# Inferring saddle frequencies from a quantum-to-classical jump rate ratio

A carbon interstitial in silicon jumps from one minimum of the potential energy to the next over a saddle. For one class of uncorrelated jumps of length $d$ into $z$ equivalent directions of a cubic host, the diffusion coefficient is $D=zd^2r/6$, where $r$ is the jump rate into one direction. With the same potential and geometry, the ratio of quantum to classical diffusion coefficients is therefore the rate ratio $\kappa=r_\mathrm{q}/r_\mathrm{cl}$. This ratio carries information about the saddle, including its unstable mode.

## The problem

The model assumes that the silicon atoms are held fixed and only carbon moves. The minimum then has three vibrational modes. The saddle has one unstable mode and two real modes, which are assumed to have equal frequencies.

The values below are made for this exercise and rounded as the output of a calculation would be. The minimum frequencies stand for a force-constant calculation, the prefactor $\nu$ for a classical rate calculation, and $\kappa$ for a quantum rate divided by the classical rate at 600 K. The uncertainties are independent standard uncertainties, and the temperature is set without error.

| Quantity | Value | Uncertainty |
|---|---:|---:|
| $\tilde\nu_1$ (cm⁻¹) | 704 | 2 |
| $\tilde\nu_2$ (cm⁻¹) | 598 | 2 |
| $\tilde\nu_3$ (cm⁻¹) | 512 | 2 |
| $\nu$ (s⁻¹) | 2.14 × 10¹³ | 2 × 10¹¹ |
| $\kappa$ | 1.171 | 0.002 |

**Find** the wavenumber $\tilde\nu_s$ of the two real saddle modes and the magnitude $\tilde\nu_b$ of the unstable one, with their uncertainties.

Angular frequencies are $\omega=2\pi c\tilde\nu$, and $\omega_b$ is positive by convention. The scaled frequency is

$$x=\frac{\hbar\omega}{k_\mathrm{B}T}=q\tilde\nu,\qquad q=\frac{hc}{k_\mathrm{B}T}.$$

## Step 1: the rate ratio

Take transition state theory with harmonic modes at both points and a separable, parabolic barrier. Let $V$ be the potential energy at the saddle minus that at the minimum. Index $i$ runs over the minimum modes and $j$ over the real saddle modes. The quantum rate is

$$r_\mathrm{q}=\frac{k_\mathrm{B}T}{h}\,
\frac{\prod_i 2\sinh(x_i/2)}{\prod_j 2\sinh(x_j/2)}\,
\Gamma\,e^{-V/k_\mathrm{B}T}.$$

The hyperbolic sines come from the oscillator partition function, $\sum_n e^{-(n+1/2)x}=1/[2\sinh(x/2)]$. They contain the zero-point energies, so $V$ must not contain them.

The factor $\Gamma$ averages the transmission of the parabola over energy. With $s$ the energy above the barrier top in units of $k_\mathrm{B}T$,

$$\Gamma=\int_{-\infty}^{\infty}\frac{e^{-s}\,ds}{1+e^{-2\pi s/x_b}}
=\frac{x_b/2}{\sin(x_b/2)},\qquad 0<x_b<2\pi.$$

In the classical limit $2\sinh(x/2)\to x$ and $\Gamma\to1$. There is one more mode at the minimum than there are real modes at the saddle, so one factor $\hbar/k_\mathrm{B}T$ remains. This gives the Vineyard rate:

$$r_\mathrm{cl}=\nu e^{-V/k_\mathrm{B}T},\qquad
\nu=\frac{1}{2\pi}\frac{\prod_i\omega_i}{\prod_j\omega_j}.$$

The barrier exponential cancels in the ratio:

$$\kappa=\prod_i\frac{\sinh(x_i/2)}{x_i/2}
\prod_j\frac{x_j/2}{\sinh(x_j/2)}\;
\frac{x_b/2}{\sin(x_b/2)}.$$

## Step 2: the leading correction

For small $x$,

$$\ln\frac{\sinh(x/2)}{x/2}=\frac{x^2}{24}-\frac{x^4}{2880}+\dots,\qquad
\ln\frac{x/2}{\sin(x/2)}=\frac{x^2}{24}+\frac{x^4}{2880}+\dots$$

Adding the logarithms and keeping the second order gives

$$\kappa=1+\frac{1}{24}\left(\frac{\hbar}{k_\mathrm{B}T}\right)^2
\left[\sum_i\omega_i^2-\sum_j\omega_j^2+\omega_b^2\right]+O(T^{-4}).$$

The unstable mode enters with a plus sign because tunnelling raises the rate. The real saddle modes enter with a minus sign because their quantization lowers it.

To this order, $\ln\kappa$ and $\kappa-1$ are equal. The inversion below uses $\ln\kappa$, in which the modes add without cross terms; Step 5 tests this choice.

## Step 3: invert the data

The prefactor fixes the real saddle modes. In wavenumbers the Vineyard formula reads $\nu=c\tilde\nu_1\tilde\nu_2\tilde\nu_3/\tilde\nu_s^2$, so

$$\tilde\nu_s^2=\frac{c\,\tilde\nu_1\tilde\nu_2\tilde\nu_3}{\nu}.$$

This gives $\tilde\nu_s=$ 550 cm⁻¹. The rate ratio then fixes the unstable mode:

$$\tilde\nu_b^2=\frac{24\ln\kappa}{q^2}-\sum_{i=1}^{3}\tilde\nu_i^2+2\tilde\nu_s^2.$$

The leading-order estimate is $\tilde\nu_b=$ 384 cm⁻¹.

## Step 4: carry the errors through

Taking the logarithm of the formula for $\tilde\nu_s^2$ and differentiating gives

$$\frac{\sigma_s}{\tilde\nu_s}=\frac12\left[\left(\frac{\sigma_\nu}{\nu}\right)^2+\sum_i\left(\frac{\sigma_i}{\tilde\nu_i}\right)^2\right]^{1/2},$$

so $\sigma_s=$ 3.0 cm⁻¹.

For the unstable mode, $\tilde\nu_s$ must not be treated as an independent datum, since it depends on $\nu$ and on every $\tilde\nu_i$. Substituting it before differentiating gives

$$2\tilde\nu_b\,d\tilde\nu_b=\frac{24}{q^2}\frac{d\kappa}{\kappa}
-2\tilde\nu_s^2\frac{d\nu}{\nu}
+\sum_i2\left(\frac{\tilde\nu_s^2}{\tilde\nu_i}-\tilde\nu_i\right)d\tilde\nu_i.$$

Each term, with the datum's uncertainty in place of its differential, is divided by $2\tilde\nu_b$. The magnitudes are then added in quadrature.

| Source | Contribution to $\sigma_b$ (cm⁻¹) |
|---|---:|
| $\kappa$ | 9.3 |
| $\nu$ | 7.4 |
| three minimum frequencies together | 1.6 |
| total | 12 |

The rate ratio is the largest source of error here. The division by $2\tilde\nu_b$ also shows that a given error in $\tilde\nu_b^2$ produces a larger error in $\tilde\nu_b$ when the unstable frequency is low.

## Step 5: check the truncation

The fourth-order terms of Step 2 show what the leading-order inversion omits. Restoring them adds to $\tilde\nu_b^2$ the amount

$$\Delta(\tilde\nu_b^2)=\frac{q^2}{120}\left[\sum_i\tilde\nu_i^4-2\tilde\nu_s^4-\tilde\nu_b^4\right].$$

To include all orders of the harmonic model, keep $\tilde\nu_s$ from Step 3 and solve the full product formula for $x_b$ numerically.

| Equation solved | $\tilde\nu_b$ (cm⁻¹) |
|---|---:|
| leading order, with $\kappa-1$ | 450 |
| leading order, with $\ln\kappa$ | 384 |
| full product | 398 |

The logarithmic form lies closer to the full solution. Even so, its truncation shift exceeds the data uncertainty $\sigma_b$, so the full solution is the value to report.

Step 5 appears here as a plot of $\kappa$ against $\tilde\nu_b$ for the three equations, at 600 K with the given minimum frequencies and $\tilde\nu_s$ from Step 3. Each curve meets the horizontal line of the given $\kappa$ at the $\tilde\nu_b$ listed in the table. The logarithmic form crosses it slightly below the full product, and the form with $\kappa-1$ crosses it well above.

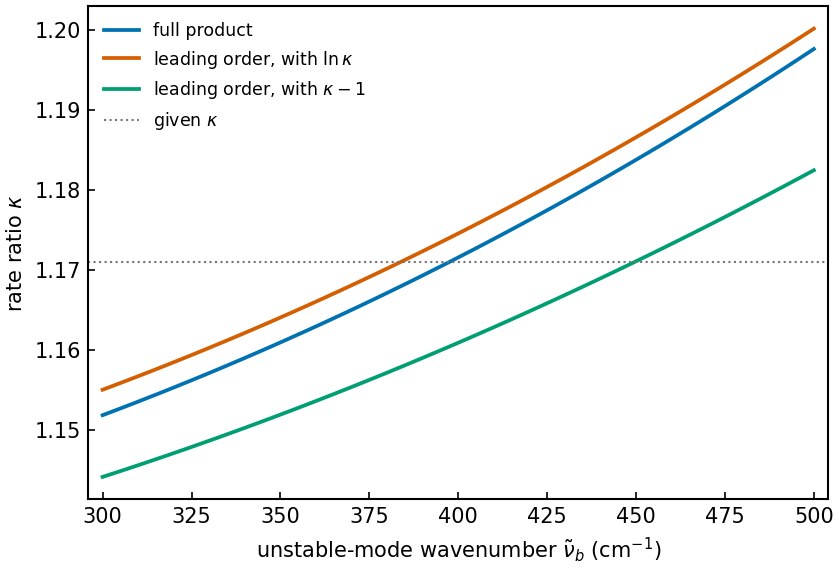

Its uncertainty follows from the same differentiation. Define

$$g(x)=\frac12\coth\frac{x}{2}-\frac1x,\qquad
g_b=\frac1{x_b}-\frac12\cot\frac{x_b}{2}.$$

With $x_s=q\tilde\nu_s$, the differential of the full formula is

$$g_b\,dx_b=\frac{d\kappa}{\kappa}-g(x_s)x_s\frac{d\nu}{\nu}
-\sum_i\left[g(x_i)-g(x_s)\frac{x_s}{x_i}\right]dx_i.$$

For small arguments $g(x)\to x/12$ and $g_b\to x_b/12$, which recovers Step 4. Adding the terms on the right in quadrature and dividing by $g_bq$ gives an uncertainty of 11 cm⁻¹.

## Answer

- Real saddle modes: $\tilde\nu_s=$ 550 ± 3.0 cm⁻¹
- Unstable mode: $\tilde\nu_b=$ 398 ± 11 cm⁻¹

These are parameters of the fixed-host model. Their errors are correlated, because both use $\nu$ and the minimum frequencies.

The formulas also guide the choice of temperature. At fixed frequencies and fixed $\sigma_\kappa/\kappa$, the error that $\kappa$ contributes to $\tilde\nu_b^2$ grows as $T^2$, while the fourth-order truncation shift falls as $T^{-2}$. A hotter calculation thus reduces the truncation shift but needs a more precise rate ratio.